COLLISION-BROADENED LINE: FROM RESONANCE TO RELAXATION

QUESTION

A dilute gas of linear polar molecules absorbs on its rotational line J = 1 → 2. The gas is a model for OCS, and its line parameters are assumed. One condition is changed at a time:

1. the probe frequency is moved one octave away from the peak;
2. the gas pressure is raised by a factor r = 5;
3. a nonpolar gas is added until collisions are r times as frequent;
4. the same gas is added, with the probe held far below the line;
5. the same gas is added, with the probe held far above the line;
6. the line frequency is lowered, finally to zero;
7. collisions are replaced by friction, and the friction is doubled.

Predict the sign and size of the effect on the dielectric loss ε″ or on its peak.

MODEL AND CONVENTIONS

- Fields vary as exp(+iωt), and ε* = ε′ − iε″. Loss means ε″ > 0.
- Δε is the contribution of the line to the static permittivity. Everything else is contained in a real constant ε∞. The response is linear.
- ω = 2πf, where f is the probe frequency. The line lies at ω₀ = 2πf₀.
- Collisions are random and independent, with mean rate 1/τ. The probability of no collision during a time t is exp(−t/τ).
- Between collisions the polarisation left by a field that was switched off oscillates as cos ω₀t. A collision resets its mean to equilibrium with the field of that instant, here zero.

The normalised decay function after switch-off is therefore

φ(t) = exp(−t/τ) cos ω₀t,  φ(0) = 1.

Starting values, at pressure p₁ = 100 kPa:

- line frequency f₀ = 24 GHz (assumed);
- collision time τ₁ = 40 ps (assumed);
- line strength Δε₁ = 5 × 10⁻⁶ (assumed).

The temperature is fixed. The gas is ideal, its molecules contribute independently to Δε, and f₀ does not depend on pressure.

THE RESULT

Step 1. Linear response to an oscillating field gives

ε*(ω) = ε∞ + Δε ∫₀^∞ (−dφ/dt) exp(−iωt) dt.

The loss is the sine part. Integration by parts has no boundary term, because sin ωt vanishes at t = 0 and φ vanishes at infinity:

ε″ = Δε ω ∫₀^∞ φ(t) cos ωt dt.

Step 2. Write the product of cosines as

cos ω₀t cos ωt = ½[cos(ω − ω₀)t + cos(ω + ω₀)t].

With ∫₀^∞ exp(−t/τ) cos kt dt = τ/(1 + k²τ²), this gives the Van Vleck-Weisskopf-Fröhlich shape:

ε″ = (Δε/2) ωτ { 1/[1 + (ω − ω₀)²τ²] + 1/[1 + (ω + ω₀)²τ²] }.  (1)

Step 3. Set x = ωτ, a = ω₀τ and u = x + (1 + a²)/x. Adding the two fractions gives

ε″ = Δε u/(u² − 4a²).  (2)

For u > 2a the right side falls as u grows, since its derivative is −Δε(u² + 4a²)/(u² − 4a²)². The loss is therefore largest where u is smallest. The minimum of u lies at x² = 1 + a², where u = 2√(1 + a²) > 2a. Hence

ω_m = √(1 + ω₀²τ²)/τ = √(ω₀² + 1/τ²),  (3)

ε″_m = Δε ω_m τ/2 = (Δε/2)√(1 + a²).  (4)

Two limits follow:

- ω₀ = 0: equation (1) becomes the Debye loss Δε ωτ/(1 + ω²τ²), with peak Δε/2 at ω = 1/τ.
- a → ∞: ω_m/ω₀ → 1, so the peak approaches the line frequency.

Starting point in numbers:

- a₁ = ω₀τ₁ = 6.03;
- peak frequency f_m = 24.33 GHz;
- peak loss ε″_m = 1.53 × 10⁻⁵.

CHANGE 1: PROBE MOVED ONE OCTAVE FROM THE PEAK

Reasoning. Both moves lower the loss, since the probe leaves the maximum. Which octave costs more? Equation (2) depends on x through u alone, and u keeps its value when x is replaced by (1 + a²)/x. The loss is thus equal at ω and at ω_m²/ω. Doubling and halving the frequency, starting from the peak, must give the same drop.

Calculation. At x = 2√(1 + a²) one has u = (5/2)√(1 + a²). Insert this in (2) and divide by (4):

ε″(2ω_m)/ε″_m = 5/[4 + (9/4)(1 + a²)].

- Starting point: the loss falls to 0.0567 of its peak value, on either side.
- Debye limit, a = 0: the ratio is 4/5.

The octave that removes one fifth of a Debye peak removes most of this line.

CHANGE 2: PRESSURE OF THE POLAR GAS RAISED

Reasoning. Two things happen together.

- There are more dipoles per volume: Δε = rΔε₁.
- There are more collisions per time: τ = τ₁/r.

The first raises the loss and the second spreads the line. In (4) they meet as the product Δε τ, which does not change. What remains is the factor ω_m, and by (3) this grows with the collision rate. Prediction: the peak moves up in frequency, and its height rises by the same factor.

Calculation. From (3) and (4), the common factor is

K(r) = √[(r² + a₁²)/(1 + a₁²)].

For r = 5:

- K = 1.28;
- the peak frequency goes from 24.33 to 31.17 GHz;
- the peak loss goes from 1.53 × 10⁻⁵ to 1.96 × 10⁻⁵.

The fivefold density thus raises the peak loss by 28 percent.

Opposite change. Halving the pressure gives K(1/2) = 0.990. As r → 0, K tends to a₁/√(1 + a₁²) = 0.987. In this model, pumping gas out narrows the line but cannot bring its peak loss below that fraction of the starting value while r > 0.

Large r. K(r)/r tends to 1/√(1 + a₁²). The peak loss then grows in proportion to pressure, as it does for a Debye peak of height Δε/2.

CHANGE 3: NONPOLAR GAS ADDED

The number of polar molecules per volume stays fixed. The added gas is assumed to have no loss of its own, to leave f₀ and Δε unchanged, and to reset the polarisation at a collision in the same way.

Reasoning. The collision rate is raised as in change 2, so the peak moves to the same frequency. This time no dipoles are added to compensate for the spreading of the line. Prediction: the peak moves up in frequency and falls in height.

Calculation. With Δε = Δε₁ and τ = τ₁/r,

ε″_m(r)/ε″_m(1) = K(r)/r.

For r = 5:

- the height factor is 0.256;
- the peak loss falls from 1.53 × 10⁻⁵ to 3.92 × 10⁻⁶.

There is a floor. By (4), ε″_m is greater than Δε₁/2 for every finite collision rate when ω₀ > 0, and it tends to Δε₁/2 = 2.50 × 10⁻⁶ as r → ∞. Collisions turn the line into a relaxation peak, but they do not remove it.

CHANGE 4: PROBE FAR BELOW THE LINE

The probe is held at f = 1 GHz. Nonpolar gas is added as in change 3.

Reasoning. Two cases have opposite signs.

- Resonance, ω₀τ > 1. Between collisions the polarisation oscillates at ω₀. Loss at a low frequency depends on the interruptions by collisions. More collisions give more loss.
- Relaxation, ω₀τ < 1. Collisions carry the polarisation to equilibrium with the field. More collisions let it follow the field with less lag. More collisions give less loss.

The starting point has a₁ > 1. Prediction: the loss first rises, then passes a maximum and falls.

Calculation. To leading order in ω, equation (1) becomes

ε″ ≈ Δε ωτ/(1 + ω₀²τ²).  (5)

For a collision rate raised by r at fixed Δε, the loss changes by

Q(r) = r(1 + a₁²)/(r² + a₁²).

- The maximum lies at r = a₁, which means ω₀τ = 1. There Q = (1 + a₁²)/(2a₁) = 3.10.
- Q − 1 has the sign of (r − 1)(a₁² − r). The starting loss returns at r = a₁² = 36.4.

Numbers for the stated probe frequency:

- r = 5: Q = 3.05; the full shape (1) gives the factor 3.03. The loss rises.
- r = 50: Q = 0.737; the full shape gives 0.733. The loss is below its starting value.

The sign of the response thus depends on how far the change is carried.

Variant. Suppose the pressure of the polar gas itself is raised. Then Δε contributes another factor r, and (5) changes by

rQ(r) = (1 + a₁²)/(1 + a₁²/r²).

This rises steadily with r and tends to 1 + a₁² = 37.4. The added dipoles cancel the fall on the relaxation side, and the sign reversal disappears.

CHANGE 5: PROBE FAR ABOVE THE LINE

The probe is held at f = 500 GHz. Nonpolar gas is added, with r = 5.

Reasoning. The field reverses many times between collisions. Each collision resets the polarisation to the field of its instant. In this wing more resets mean more loss, whether ω₀τ is large or small. Prediction: the loss rises, in proportion to the collision rate.

Calculation. For ω → ∞ at fixed ω₀ and τ, equation (1) becomes

ε″ ≈ Δε/(ωτ).  (6)

The line frequency has dropped out.

- Leading order: the factor is r = 5.
- Full shape (1) at the stated frequency: the factor is 4.992.

If the pressure of the polar gas is raised instead, Δε supplies a second factor r. The loss in this wing then grows as r², while the peak loss of change 2 grows by K(r) = 1.28. The same change of pressure has different sizes at different probe frequencies.

When nonpolar gas is added, the loss at 1 GHz rises to a maximum near ω₀τ = 1 and then falls below its starting value, while the loss at 500 GHz rises throughout the plotted range and the peak loss falls towards its floor. The curves show these losses from the full shape (1), each divided by its starting value, against the factor r in the collision rate. The line frequency f₀ = 24 GHz and the line strength Δε₁ are held fixed, and τ = τ₁/r with τ₁ = 40 ps.

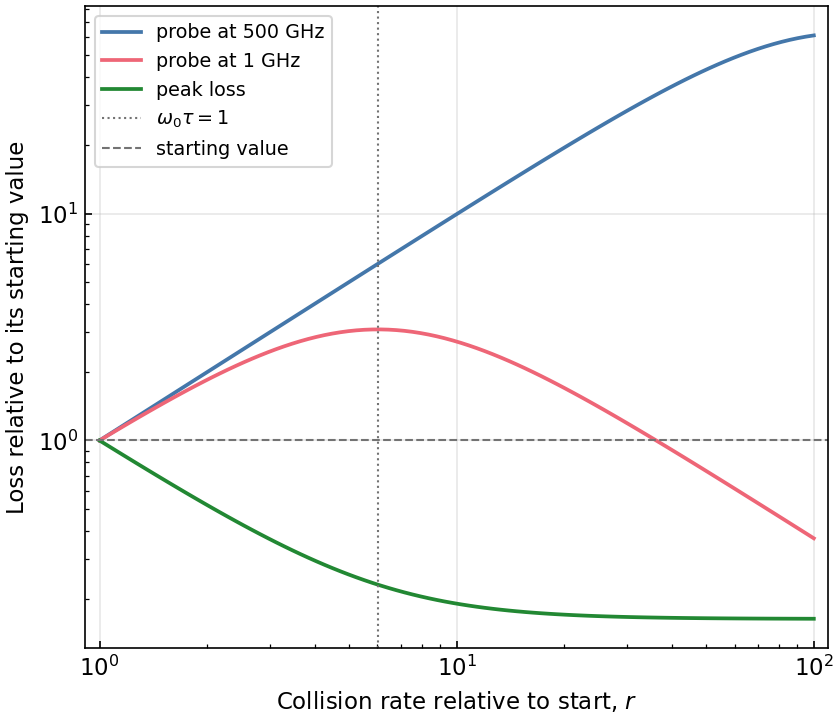

CHANGE 6: LINE FREQUENCY LOWERED

Here ω₀ is varied as a parameter of the model, with Δε and τ kept at their starting values.

Reasoning. By (3), ω_m is the root of a sum of squares, ω₀² + 1/τ². Lowering ω₀ lowers the peak frequency, but not below 1/τ. By (4), the peak height at fixed Δε and τ is proportional to ω_m. Prediction: frequency and height fall together, by one common factor, and both stop at the Debye values.

Calculation. For ω₀ → ω₀/2 the factor is

√[(1 + a₁²/4)/(1 + a₁²)] = 0.520.

It lies above 1/2, because the term 1/τ² is not reduced.

For ω₀ → 0 the factor is 1/√(1 + a₁²) = 0.164:

- peak frequency 1/(2πτ₁) = 3.98 GHz;
- peak loss Δε₁/2 = 2.50 × 10⁻⁶.

Far below the peak the sign is reversed. By (5), removing ω₀ raises the loss by 1 + a₁² = 37.4 to leading order in ω. At f = 1 GHz the full shape gives a factor 35.0. The peak has become lower, but it has moved towards the probe.

CHANGE 7: FRICTION IN PLACE OF COLLISIONS

The collision model is now replaced by a Lorentz oscillator. The polarisation P obeys

d²P/dt² + γ dP/dt + Ω²P = Ω²ε₀Δε E.

For fields varying as exp(+iωt), its permittivity is

ε* = ε∞ + Δε Ω²/(Ω² − ω² + iγω).  (7)

Take Ω = ω₀ and an assumed friction γ = 20 Ω. The oscillator is overdamped, since γ/2 > Ω. The friction γ is then doubled.

Reasoning. A collision brings the polarisation to equilibrium, while friction holds back its motion towards equilibrium. When friction dominates over inertia, the equation of motion without field reduces to γ dP/dt = −Ω²P. The polarisation decays with the time

τ_L = γ/Ω².

More friction gives a longer relaxation time. Prediction: the loss peak moves down in frequency, by a factor near 1/2, with a height near Δε/2. In the collision model with ω₀ = 0, doubling the collision rate doubles the peak frequency.

Calculation. Divide numerator and denominator of (7) by Ω², and use ω²/Ω² = (ωτ_L)²/(γτ_L):

ε* − ε∞ = Δε/[1 − (ωτ_L)²/(γτ_L) + iωτ_L].

Let γτ_L = γ²/Ω² → ∞ at fixed ωτ_L. The inertial term vanishes, and the Debye form Δε/(1 + iωτ_L) remains.

The loss peak of the full expression (7), found numerically:

- γ = 20 Ω: peak at 1.20 GHz, height 0.501 Δε;
- γ = 40.0 Ω: peak at 0.600 GHz, height 0.500 Δε.

The frequency changes by a factor 0.499. Both models reach the Debye form, but a larger damping parameter moves their relaxation peaks in opposite directions.

SUMMARY OF PEAK CHANGES

Factors relative to the starting point of the collision model:

Change | peak frequency | peak loss
Polar gas pressure × 5 | 1.28 | 1.28
Nonpolar gas, collision rate × 5 | 1.28 | 0.256
Line frequency halved | 0.520 | 0.520
Line frequency zero | 0.164 | 0.164

One rule covers the table: ω_m² = ω₀² + 1/τ² fixes the position, and Δε ω_m τ/2 fixes the height.